I've computed the form factor $F$, which says how the $2s^2\,2p_z^2$ electrons scatter X-rays at scattering vector $\mathbf G$. The model has a nucleus of charge 6, no repulsion between electrons, and the $1s$ core left out. $F$ is an average over directions, $f_0$, plus a directional part proportional to $-P_2=(1-3\cos^2\theta)/2$, with $\theta$ measured from the $z$ axis.

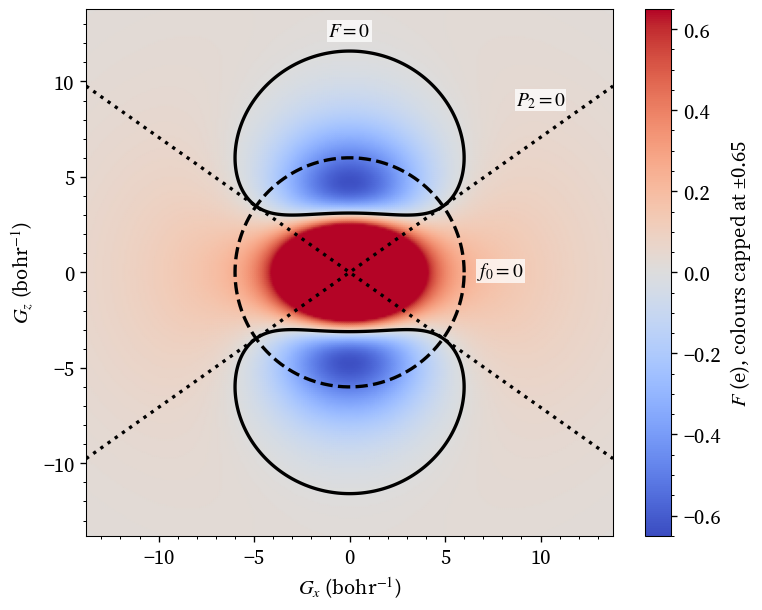

On the dashed circle the average vanishes. On the dotted lines the directional part vanishes. Where they meet, both are gone, so the solid $F=0$ curve must pass through.

But look how it meets the dotted lines: it touches them and turns back. Following one outward through the circle, I never enter blue. So $f_0$ must fall to zero and rise again.

Can the two electron pairs do that? With $s=(G/G_0)^2$, $G_0$ being the circle's radius, and a shared positive factor dropped, $2s^2$ gives $2(1-s)(1-2s)$ and $2p^2$ gives $2(1-s)$.

- Inside, $s=0.75$: $-0.25+0.50=+0.25$
- Outside, $s=1.25$: $+0.75-0.50=+0.25$

Yes: both pairs change sign at the circle, in opposite senses. Their sum is $4(1-s)^2$, never negative. Blue therefore needs the directional part, and appears only where $P_2>0$.